Gettering time constant of a wafer with a finite-capacity layer

Result

A wafer of thickness W holds a dissolved metal impurity with diffusivity D. One face is sealed. The other carries a thin getter layer of thickness d and segregation coefficient k, in local equilibrium with the wafer beside it. The impurity approaches its final distribution as a sum of exponentials with decay rates

D qₙ²/W², where tan qₙ = −β qₙ, qₙ > 0, and β = k d/W.

The slowest time constant is τ₁ = W²/(D q₁²), with q₁ between π/2 and π, so that

W²/(π² D) < τ₁ < 4 W²/(π² D).

The lower bound is the limit of a weak getter (β → 0). The upper bound is the limit of a perfect sink (β → ∞).

1. Premises and conventions

The coordinate x runs from the sealed face, x = 0, to the inner boundary of the layer, x = W. The layer lies beyond x = W, so d is not part of W. The concentration c(x, t) counts impurity atoms per volume in the wafer.

(a) Transport is one-dimensional and follows Fick's law, with flux J = −D ∂c/∂x. The temperature is constant, and D depends on neither position nor concentration.

(b) The wafer between the two faces contains no sources, sinks or precipitates.

(c) No impurity passes through the face x = 0 or through the outer face of the layer.

(d) The layer is in local equilibrium with the wafer at x = W. For t > 0 its concentration is c_L(t) = k c(W, t), with a constant k > 0.

Premise (d) gives the layer an impurity content per area of k d c(W, t). If k varies with depth z inside the layer, the content is c(W, t) ∫k(z) dz, and the integral replaces the product k d everywhere below. The layer therefore enters the problem through one length, k d: the thickness of wafer material that would hold as much impurity at the same wafer concentration. The number β is this length divided by W, which makes it the ratio of the layer's capacity to the wafer's.

2. The boundary value problem

Conservation of atoms in the wafer, together with Fick's law, gives

∂c/∂t = D ∂²c/∂x² for 0 < x < W.

The sealed face requires ∂c/∂x = 0 at x = 0. The layer gains what flows out of the wafer at x = W:

k d ∂c/∂t = −D ∂c/∂x at x = W.

Let c₀ be a reference concentration, and define ξ = x/W, s = D t/W² and u = c/c₀. Dividing the layer balance by c₀ D/W turns its left side into (k d/W) ∂u/∂s. The problem becomes

(1) ∂u/∂s = ∂²u/∂ξ² for 0 < ξ < 1,
(2) ∂u/∂ξ = 0 at ξ = 0,
(3) β ∂u/∂s = −∂u/∂ξ at ξ = 1.

The total content, in units of c₀ W, is ∫u dξ + β u(1, s), with the integral from 0 to 1. Its rate of change is ∂u/∂ξ(1) − ∂u/∂ξ(0) + β ∂u/∂s(1), which vanishes by (2) and (3). Impurity is exchanged between wafer and layer, and none is lost.

3. Why the solution is a sum of decaying exponentials

The time derivative in (3) makes the layer a dynamical variable of its own. The state is therefore a pair F = (f, a): f(ξ) is the scaled wafer concentration, and a is the layer concentration divided by k c₀. For two real pairs F = (f, a) and G = (g, b), define the inner product

⟨F, G⟩ = ∫f g dξ + β a b,

with the integral from 0 to 1. Define the operator A on pairs with a = f(1), f′(0) = 0 and square-integrable f″ by

A(f, f(1)) = (−f″, f′(1)/β).

Equations (1) to (3) then read dU/ds = −A U, with U = (u, u(1, s)).

The operator is symmetric. Integration by parts gives

⟨A F, G⟩ = −∫f″ g dξ + f′(1) g(1)
= −f′(1) g(1) + f′(0) g(0) + ∫f′ g′ dξ + f′(1) g(1)
= ∫f′ g′ dξ.

The last expression does not change when F and G are exchanged. With G = F it is not negative. The eigenvalues λ of A are therefore real and not negative, and eigenvectors with different eigenvalues are orthogonal.

The eigenvectors are also complete. To show this, consider (A + 1)F = G for a given pair G = (g, b). It asks for −f + f″ = −g, f′(0) = 0 and f′(1)/β + f(1) = b. The homogeneous solutions that satisfy the condition at ξ = 0 are multiples of cosh ξ. For cosh ξ the left side of the last condition is sinh(1)/β + cosh(1) > 0, so the multiple can be chosen to match b, and it is unique. Hence A + 1 has an inverse defined on all pairs, and this inverse is symmetric.

Taking the inner product of (A + 1)F = G with F gives

∫f′² dξ + ⟨F, F⟩ = ⟨G, F⟩.

By the Cauchy–Schwarz inequality, the norm of F is at most that of G, and ∫f′² dξ + ∫f² dξ is at most ⟨G, G⟩. A bounded set of G thus yields functions f that are bounded and equicontinuous. By the Arzelà–Ascoli theorem, each sequence of them has a uniformly convergent subsequence, and the boundary values f(1) converge with it. The inverse is therefore compact, and the spectral theorem for compact symmetric operators supplies a complete orthogonal set of eigenvectors.

Let Xₙ be an eigenvector with eigenvalue λₙ. Symmetry gives

d⟨U, Xₙ⟩/ds = −⟨A U, Xₙ⟩ = −λₙ ⟨U, Xₙ⟩.

Each component of the state decays as exp(−λₙ s), which is exp(−λₙ D t/W²) in physical time.

4. The eigenvalue condition

An eigenvector satisfies

X″ = −λ X, X′(0) = 0, X′(1) = β λ X(1).

For λ = 0 the solution is a constant, X₀ = 1. This mode does not decay; it is the final equilibrium, in which u has the same value throughout the wafer.

For λ > 0 write λ = q² with q > 0. The condition at ξ = 0 selects X = cos(q ξ). The condition at ξ = 1 becomes

−q sin q = β q² cos q, or sin q + β q cos q = 0.

If cos q were zero, sin q would be ±1 and the equation would fail. Division by cos q is therefore permitted and gives

(4) tan q = −β q.

The corresponding decay rate in physical time is D q²/W².

5. Where the roots lie

Consider g(q) = tan q + β q for q > 0.

In the intervals 0 < q < π/2 and nπ ≤ q < (n + 1/2)π, with n = 1, 2, 3, …, tan q is not negative and β q is positive. Hence g > 0 and there is no root.

In the interval (n − 1/2)π < q < nπ, both terms of g increase with q. The function rises from −∞ to the positive value β nπ, so it has one root there.

The positive roots are therefore q₁ < q₂ < q₃ < …, with

(n − 1/2)π < qₙ < nπ.

The smallest satisfies π/2 < q₁ < π. Since τₙ = W²/(D qₙ²), the slowest decaying mode is n = 1, and the bounds on q₁ become

(5) W²/(π² D) < τ₁ < 4 W²/(π² D).

6. How the time constant depends on the layer

On π/2 < q < π, equation (4) can be solved for the capacity ratio: β = −tan q/q. Its derivative is

dβ/dq = −(q − sin q cos q)/(q² cos² q).

Because sin q cos q = sin(2q)/2 < q, the derivative is negative. As q rises from π/2 to π, β falls from ∞ to 0. Read in the other direction, q₁ falls as the capacity ratio grows, and for given W and D τ₁ rises. Both ends of (5) are reached as limits.

Compared with its two limits, τ₁ stays close to the weak-getter value at small β and approaches the perfect-sink value, 4 times as long, at large β. The time constant is plotted in units of W²/(π² D) against the capacity ratio, for fixed W and D. Most of the rise falls within one decade on either side of β = 1.

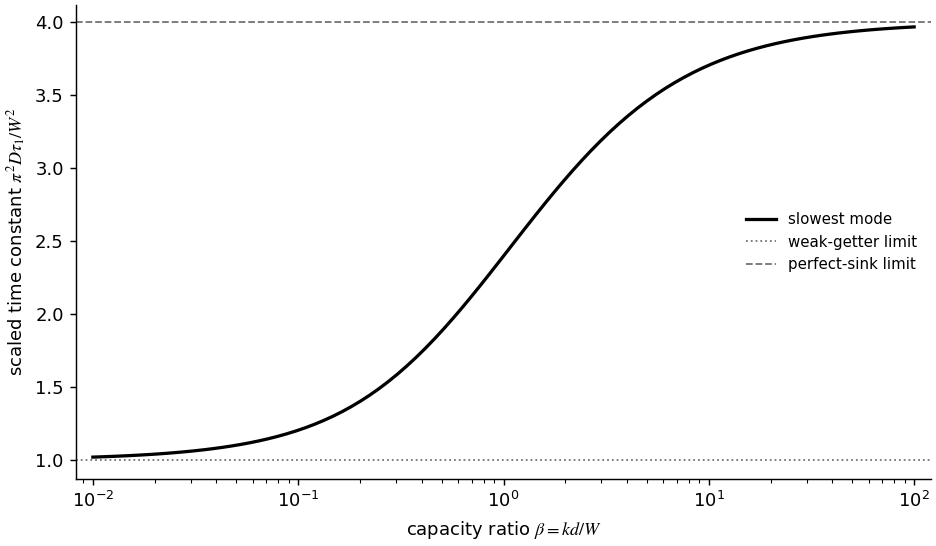

Weak getter. Put q₁ = π − ε. Equation (4) becomes tan ε = β(π − ε), so ε/β → π as β → 0. Then

π²/q₁² − 1 = ε(2π − ε)/(π − ε)²,

and division by β gives the limit 2. To first order in β,

τ₁ ≈ [W²/(π² D)] (1 + 2β).

At β = 0 condition (3) becomes ∂u/∂ξ = 0. The limiting mode cos(π ξ) describes redistribution inside a wafer sealed on both faces.

Strong getter. Put q₁ = π/2 + δ. Equation (4) becomes tan δ = 1/(β q₁), so β δ → 2/π as β → ∞. Then

1 − π²/(4 q₁²) = δ(π + δ)/q₁²,

and multiplication by β gives the limit 8/π². To first order in 1/β,

τ₁ ≈ [4 W²/(π² D)] [1 − 8/(π² β)].

The limiting mode cos(π ξ/2) vanishes at ξ = 1, which is the boundary condition of a perfect sink.

7. Uniform contamination and an empty layer

The time constant says how fast the slowest mode decays. The amount gettered also depends on the mode amplitudes. Let the wafer start with the uniform concentration c₀ and the layer with none. The initial pair is U(0) = (1, 0); local equilibrium at x = W holds for t > 0.

For the constant mode, ⟨X₀, X₀⟩ = 1 + β and ⟨U(0), X₀⟩ = 1. The final scaled concentration is therefore 1/(1 + β).

For a decaying mode, the squared norm is

Nₙ = ∫cos²(qₙ ξ) dξ + β cos² qₙ = 1/2 + sin qₙ cos qₙ/(2qₙ) + β cos² qₙ.

Equation (4) gives sin qₙ = −β qₙ cos qₙ, so the middle term equals −β cos² qₙ/2 and

Nₙ = (1 + β cos² qₙ)/2.

The overlap with the initial state is ⟨U(0), Xₙ⟩ = sin qₙ/qₙ. The mean of cos(qₙ ξ) over the wafer has the same value. The mean wafer concentration divided by c₀, called m, is therefore

(6) m(t) = 1/(1 + β) + Σ Bₙ exp(−t/τₙ), with n = 1, 2, 3, …,

where Bₙ = (sin qₙ/qₙ)²/Nₙ. Inserting sin qₙ = −β qₙ cos qₙ and cos² qₙ = 1/(1 + β² qₙ²) gives

Bₙ = 2β²/(1 + β + β² qₙ²).

Completeness fixes the sum of these amplitudes. The squared norm of U(0) is 1, and Parseval's relation divides it among the modes: 1 = 1/(1 + β) + Σ Bₙ. Hence Σ Bₙ = β/(1 + β), which is also the fraction of the impurity that the layer finally holds.

Since B₁ > 0, the slowest mode is present. The terms with n ≥ 2 add up to at most [β/(1 + β)] exp(−t/τ₂), and τ₂ < τ₁. At late times the excess of m over its final value therefore decays with the time constant τ₁.

The share of the total uptake carried by the slowest mode is

B₁(1 + β)/β = 2β(1 + β)/(1 + β + β² q₁²).

It tends to 0 for β → 0 and to 8/π² for β → ∞. For given W and D, a larger capacity ratio gives a longer τ₁ and a lower final concentration. In the weak-getter limit τ₁ is shortest, but the slowest mode carries a vanishing share of a vanishing uptake.

8. Numerical illustration: iron and a phosphorus layer

Take a model silicon wafer with W = 180 µm, uniformly contaminated with dissolved iron, and a phosphorus-diffused layer on one face. The anneal is at 800 °C. The following parameters are assumed for this temperature:

iron diffusivity in the wafer: D = 10⁻⁶ cm²/s
layer thickness: d = 0.5 µm
segregation coefficient: k = 1000

The results below belong to this model.

Step 1. The capacity ratio is β = k d/W = 2.78.

Step 2. The root of tan q = −β q between π/2 and π is q₁ = 1.771.

Step 3. The slowest time constant is τ₁ = W²/(D q₁²) = 103 s. The weak-getter limit for the same wafer is 32.8 s and the perfect-sink limit is 131 s, so τ₁ lies between them as (5) requires.

Step 4. At equilibrium the wafer retains the fraction 1/(1 + β) = 0.265 of its iron. The slowest mode has the amplitude B₁ = 0.551.

Step 5. After an anneal of 300 s, the constant term and the first exponential in (6) give m = 0.295. The omitted terms are positive. Because q₂ > 3π/2, their sum is below [β/(1 + β)] exp[−(3π/2)² D t/W²] = 8.6 × 10⁻¹⁰.

By conservation, the layer then holds the fraction 1 − m = 0.705 of the iron, compared with 0.735 at equilibrium.